Fixing the self-energy factor A for mercury: contact limit and finite range

PROBLEM

A model of a mercury cadmium telluride layer is to include the electron self-energy through a short-range potential at each Hg nucleus. The potential carries a fitting factor A, which is fixed on a simpler system: one electron in the 5s state of hydrogen-like Hg.

Conventions. m is the electron mass, α the fine-structure constant, Z the nuclear charge number and ζ = Zα. Lengths are measured in ℓ = ħ/(mc), so x = r/ℓ. The nucleus is a fixed point charge. V is the potential energy of the electron, and a positive V is repulsive. The potential used in this model is A V(r), with A a constant for given Z and

V(r) = mc² (α/π) (ζ/x) ∫₁^∞ dt (t² − 1)^(−1/2) B(t) exp(−2tx)

B(t) = [1 − 1/(2t²)] [ln(t² − 1) + L] − 3/2 + 1/t²

L = ln(4m²/λ²)

Here λ is the photon mass that cuts off the low frequencies. It is set by the choice L = 4 ln(1/ζ + 1/2).

Data. Z = 80, n = 5, mc² = 5.11 × 10⁵ eV, ℓ = 0.00386 Å. The part of the 5s self-energy that A V must deliver is an assumed target, ΔE* = 2 eV. All values of A below therefore belong to this model.

Tasks.
(a) Derive the volume integral C = ∫ V d³r and evaluate it.
(b) Show that the choice of L gives the leading logarithm of the Lamb shift.
(c) Find A in the contact limit, with the Schrödinger density at the nucleus.
(d) Find A with the full range of V, first for the Schrödinger density and then for the Dirac density.

SOLUTION

(a) The volume integral

For a fixed t, the integral over space is

∫ d³x exp(−2tx)/x = 4π ∫₀^∞ x exp(−2tx) dx = π/t².

The volume element d³r = ℓ³ d³x supplies the factor ℓ³. The factor π cancels the one in α/π, so

C = αζ mc² ℓ³ J, with J = ∫₁^∞ dt B(t) / [t² (t² − 1)^(1/2)].

Substitute s = (1 − 1/t²)^(1/2). Then ds = dt / [t² (t² − 1)^(1/2)], and s runs from 0 to 1. Also 1/t² = 1 − s² and t² − 1 = s²/(1 − s²). The integral becomes

J = ∫₀¹ ds { [(1 + s²)/2] [ln s² − ln(1 − s²) + L] − 1/2 − s² }.

It has four parts.

1. The term with L: L ∫₀¹ (1 + s²)/2 ds = 2L/3.

2. The term without logarithms: −∫₀¹ (1/2 + s²) ds = −5/6.

3. The term with ln s²: ∫₀¹ (1 + s²) ln s ds = −1 − 1/9 = −10/9.

4. The term with ln(1 − s²) = ln(1 − s) + ln(1 + s). The factor (1 + s²)/2 is even in s, so the two logarithms combine into one integral of ln(1 + s) from −1 to 1. With w = 1 + s it reads
∫₀² (1 − w + w²/2) ln w dw = (4/3) ln 2 − 13/9.
This part enters J with a minus sign.

The sum is

J = 2L/3 − 5/6 − 10/9 + 13/9 − (4/3) ln 2 = 2L/3 − (4/3) ln 2 − 1/2.

From the definition of L follows L = 2 ln 2 + 2 ln(m/λ). The terms with ln 2 cancel:

J = (4/3) [ln(m/λ) − 3/8]

C = (4αζ/3) mc² ℓ³ [ln(m/λ) − 3/8].

In units with ħ = c = 1 the factor mc² ℓ³ is 1/m².

Numbers for Hg:
ζ = 0.584
L = 3.18
ln(m/λ) = L/2 − ln 2 = 0.896
C = 8.70 × 10⁻⁵ eV Å³

(b) The leading logarithm

The chosen L gives

ln(m/λ) = 2 ln(1/ζ + 1/2) − ln 2 = ln(ζ⁻²) + 2 ln(1 + ζ/2) − ln 2.

For ζ → 0 the second term vanishes, and the first one grows without bound. The density of a Schrödinger s state at the nucleus is

|ψ(0)|² = ζ³/(π n³ ℓ³).

If ψ is constant over the range of V, first-order perturbation theory gives the shift

ΔE_c = C |ψ(0)|² = ε (4/3) [ln(m/λ) − 3/8], with ε = mc² (α/π) ζ⁴/n³.

Its leading term at small ζ is ε (4/3) ln(ζ⁻²). This is the leading logarithm of the Lamb shift of an s state, with the right sign and coefficient. The choice of L fixes this logarithm. The constant −ln 2 − 3/8 that accompanies it depends on how the self-energy is divided at the cut-off λ.

(c) A in the contact limit

|ψ(0)|² = 8800 Å⁻³

ΔE_c = C |ψ(0)|² = 8.70 × 10⁻⁵ eV Å³ × 8800 Å⁻³ = 0.765 eV

The shift is linear in A, so the condition A ΔE_c = ΔE* gives

A_c = 2 eV / 0.765 eV = 2.61.

The premise of a constant ψ can be checked. Near the nucleus the Schrödinger density of an s state falls as 1 − 2ζx. The slowest exponential in V, at t = 1, has the decay length x = 1/2, and there the linear term equals ζ. The contact limit thus requires ζ ≪ 1, whereas Hg has ζ = 0.584. The range of V has to be kept.

(d) A with the full range

Let D(x) be the radial density, with ∫₀^∞ D dx = 1. The first-order shift for A = 1 is

ΔE = mc² (αζ/π) ∫₁^∞ dt (t² − 1)^(−1/2) B(t) G(t)

G(t) = ∫₀^∞ D(x) exp(−2tx) dx/x.

The substitution t = cosh u turns dt (t² − 1)^(−1/2) into du. This removes the inverse square root at t = 1 and leaves a single integral for numerical work.

Schrödinger density. For 5s, D is proportional to P², where

P = x exp(−ζx/5) (1 − 2y + y² − y³/6 + y⁴/120), y = 2ζx/5.

The integral gives ΔE_S = 0.545 eV, which is less than the contact value. The contact limit assigns the density at the nucleus to the whole range of V, although the density falls with distance.

Dirac density. Now D is proportional to P² + Q², with P the large and Q the small radial component. For an s state, with the total energy E in units of mc²,

P′ − P/x = (1 + E + ζ/x) Q
Q′ + Q/x = (1 − E − ζ/x) P.

Insert P = x^γ exp(−kx) Σ pⱼ xʲ and Q = x^γ exp(−kx) Σ qⱼ xʲ, with k = (1 − E²)^(1/2). The lowest power of x gives

γ = (1 − ζ²)^(1/2), q₀/p₀ = (γ − 1)/ζ.

Define wⱼ = (1 − E)^(1/2) pⱼ + (1 + E)^(1/2) qⱼ. Comparing the higher powers gives, for j ≥ 1,

pⱼ = [(γ + j + 1)(1 + E)^(1/2) + ζ(1 − E)^(1/2)] wⱼ₋₁ / [j(2γ + j)]
qⱼ = [(γ + j − 1)(1 − E)^(1/2) − ζ(1 + E)^(1/2)] wⱼ₋₁ / [j(2γ + j)].

Combining the two lines yields

wⱼ = 2 [k(γ + j) − ζE] wⱼ₋₁ / [j(2γ + j)].

For 5s the series ends with j = 4, so w₄ = 0 and k(γ + 4) = ζE. With k² = 1 − E² this fixes the energy:

E = (4 + γ) / [(4 + γ)² + ζ²]^(1/2).

For Hg, γ = 0.812 and E = 0.99272.

The density per volume varies as x^(2γ−2) near the nucleus. Since γ < 1, it diverges at x = 0, and the product C |ψ(0)|² has no finite value for a Dirac electron at a point nucleus. The full integral is finite. At large t, G falls as t^(−2γ) and B grows as 2 ln t, so the integrand falls as t^(−1−2γ) ln t.

The distance x from the nucleus is varied at fixed Z = 80, and the plot shows the two normalized 5s densities per volume, each divided by the Schrödinger value |ψ(0)|². The Schrödinger density falls below the constant value assumed in the contact limit, while the Dirac density rises far above it close to the nucleus.

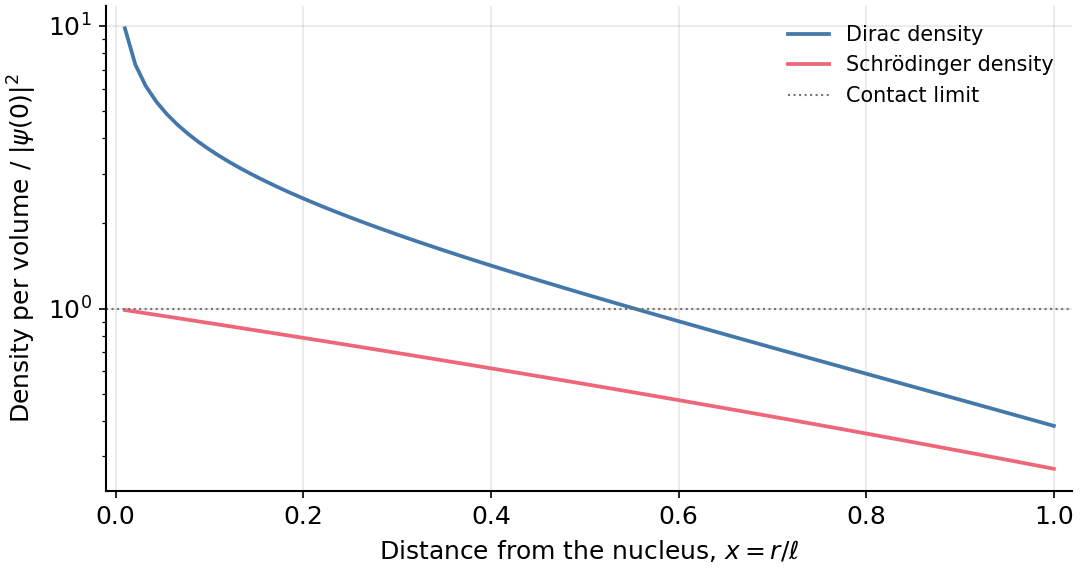

To evaluate G, write P² + Q² = x^(2γ) exp(−2kx) Σ dⱼ xʲ, with j from 0 to 8. The coefficients dⱼ follow from multiplying out the two squares. Each power of x then gives a gamma function:

G(t) = (1/M) Σ dⱼ Γ(2γ + j) / (2k + 2t)^(2γ+j)

M = Σ dⱼ Γ(2γ + j + 1) / (2k)^(2γ+j+1).

The remaining integral over u gives ΔE_D = 1.87 eV.

RESULTS

Each A follows from A = ΔE*/ΔE with ΔE* = 2 eV.

Contact limit, Schrödinger density: ΔE = 0.765 eV, A = 2.61
Full range, Schrödinger density: ΔE = 0.545 eV, A = 3.67
Full range, Dirac density: ΔE = 1.87 eV, A = 1.07

The two corrections act in opposite directions. The finite range lowers the shift, and the Dirac density raises it above the contact value. A calculation that uses Dirac orbitals and the full potential must take the factor from the last line, A = 1.07. If the contact factor A_c were inserted there instead, the 5s shift would come out as

A_c ΔE_D = 2.61 × 1.87 eV = 4.90 eV

in place of the target of 2 eV. The contact formula establishes the small-ζ logarithm of the potential. The factor A for Hg has to be fixed with the same density and the same range with which it will be used.